# Drift cancellation by A-B-A mode reversal: predicting the response

## The reference case

Model a silicon bulk-acoustic disk gyroscope as two modes $x$ and $y$ of equal angular frequency $\omega_0$, with forces $f_x,f_y$ per unit modal mass:

$$\ddot x+\gamma_x\dot x+(\gamma_c-2\kappa\Omega)\dot y+\omega_0^2x=f_x,$$

$$\ddot y+\gamma_y\dot y+(\gamma_c+2\kappa\Omega)\dot x+\omega_0^2y=f_y.$$

Here $\gamma_x,\gamma_y$ are damping rates, $\gamma_c$ is the cross-damping, $\kappa$ the angular gain and $\Omega$ the constant rotation rate.

In state A, $x$ is driven and feedback holds $y=0$. The reading is the amplitude ratio $f_y/(2\kappa\dot x)=\Omega+b$, with bias $b=\gamma_c/(2\kappa)$. In state B the modes exchange roles, and the reading is $-f_x/(2\kappa\dot y)=\Omega-b$.

Take three dwells A, B, A, each of length $T$ = 1 s, centred at $t=-T,0,T$. Assume that switching is instantaneous and leaves no transient. Each reading $z_i$ is the dwell mean of $\Omega\pm b$ plus zero-mean white noise, independent between dwells, with variance $\sigma^2T/D$ for a dwell of length $D$.

Let the bias drift as $b=b_0+rt$. The assumed model parameters are $b_0$ = 100 °/h, $r$ = 2 °/h per second and $\sigma$ = 1 °/h.

**Predict: which weights keep the rate and remove both bias terms?**

Keeping $\Omega$ requires $w_1+w_2+w_3=1$. Removing $b_0$ requires $w_1-w_2+w_3=0$, and removing $r$ requires $w_1=w_3$. The solution is

$$\hat\Omega=\tfrac14z_1+\tfrac12z_2+\tfrac14z_3.$$

In terms of the dwell means $\bar b_i$ of the bias, the mean error of $\hat\Omega$ is

$$E=\tfrac14(\bar b_1-2\bar b_2+\bar b_3).$$

This second difference vanishes for any $b_0$ and $r$, so doubling either has no effect.

The variance is $(\tfrac1{16}+\tfrac14+\tfrac1{16})\sigma^2=\tfrac38\sigma^2$, which is $9/8$ of the $\sigma^2/3$ of a plain average of the three readings. The standard deviation is 0.612 °/h instead of 0.577 °/h, but the plain average retains an error $b_0/3$ = 33.3 °/h.

## Change 1: the drift curves

Add $ct^2/2$ to the bias, with an assumed $c$ = 0.2 °/h per second squared.

**Predict: does the estimate read high or low?**

An upward-curving bias has an outer average above its middle value. The outer dwells enter $E$ with a plus sign, so the estimate should read high.

A dwell of length $D$ centred at $t_c$ has

$$\bar b=b_0+rt_c+\frac c2\left(t_c^2+\frac{D^2}{12}\right).$$

The $D^2$ terms cancel between equal dwells, leaving

$$E=\frac{cT^2}{4},$$

or +0.0500 °/h.

## Change 2: all dwells double

Keep the curvature and lengthen each dwell to $D=2T$.

**Predict: does the root-mean-square error rise or fall?**

The curvature error quadruples while the variance halves. Noise dominates the starting error, which suggests a fall.

The mean-square error is

$$M(D)=\frac{c^2D^4}{16}+\frac{3\sigma^2T}{8D}.$$

Hence $M(2T)-M(T)=(15c^2T^4-3\sigma^2)/16$, which is negative when $|c|T^2<\sigma/\sqrt5$. The model meets this condition: $\sqrt M$ falls from 0.614 to 0.477 °/h. Setting $dM/dD=0$ gives the best dwell,

$$D_*=T\left(\frac{3\sigma^2}{2c^2T^4}\right)^{1/5},$$

or 2.06 s. Beyond it, longer dwells increase the error.

Minimizing $M(D)$ trades noise against curvature error, and the plot shows both with the total $\sqrt M$ for $c$ = 0.2 °/h per second squared, $\sigma$ = 1 °/h and $T$ = 1 s. At $D=T$ the total is almost all noise, which falls as $D^{-1/2}$, while the curvature error grows as $D^2$ and takes over for long dwells. Doubling the dwell lands close to the shallow minimum at $D_*$ = 2.06 s.

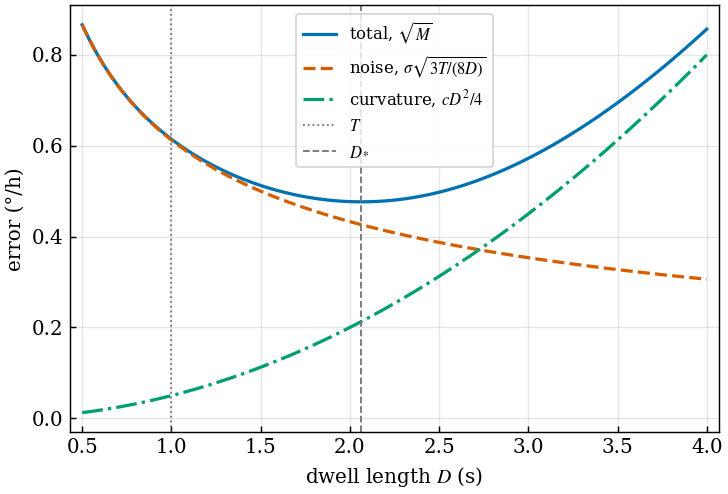

## Change 3: the middle dwell takes more time

Keep the curvature, the weights and the total time $3T$. Shorten each outer dwell to $a$, leaving $3T-2a$ for B.

**Predict: does linear drift still cancel, and what happens to the noise?**

The sequence remains symmetric about $t=0$, so linear drift cancels. The most heavily weighted reading gains averaging time, so a modest shift should lower the variance:

$$V(a)=\sigma^2T\left[\frac1{8a}+\frac1{4(3T-2a)}\right].$$

Its derivative vanishes at $3T-2a=2a$, giving $a=3T/4$ and the minimum $V=\sigma^2/3$. With dwells of 0.750, 1.50 and 0.750 s, the $9/8$ penalty disappears and the standard deviation falls by 5.72 %.

The outer centres now lie at $\pm(3T-a)/2$. Inserting the dwell means into $E$ gives

$$E=\frac{cT(3T-a)}8.$$

At $a=3T/4$ the curvature error has grown by a factor $9/8$, to +0.0563 °/h.

## Change 4: the last dwell starts late

Return to the reference case, with $c=0$, and delay the third dwell by $\delta$ = 0.10 s.

**Predict: which bias term returns, and with what sign?**

The signed weights still sum to zero, so $b_0$ cancels. The late dwell samples a rising bias at a higher value, so the estimate should read high.

The mean $\bar b_3$ gains $r\delta$, giving

$$E=\frac{r\delta}{4},$$

or +0.0500 °/h. Cancellation is restored by keeping $w_2=\tfrac12$ and solving $w_1+w_3=\tfrac12$ with $w_1T=w_3(T+\delta)$:

$$w_1=\frac{T+\delta}{2(2T+\delta)},\qquad w_3=\frac{T}{2(2T+\delta)}.$$

These weights are 0.262 and 0.238.

## Change 5: state B has excess gain

Return to the reference case and multiply the B reading by $1+\varepsilon$, with $\varepsilon$ = 0.01.

**Predict: what does a stationary gyroscope report?**

At rest, B reads $-b_0$ on average. Amplifying this negative contribution overcompensates the positive A readings, so the estimate should be negative.

The middle reading gains $\varepsilon(\Omega-b_0)$ and carries weight $\tfrac12$, so the mean error becomes

$$E=\frac{\varepsilon}{2}(\Omega-b_0).$$

At rest this is −0.500 °/h. It changes sign at $\Omega=b_0$ and reaches +1 °/h at $\Omega$ = 300 °/h. Since this error contains no $T$, changing the dwell length cannot reduce it.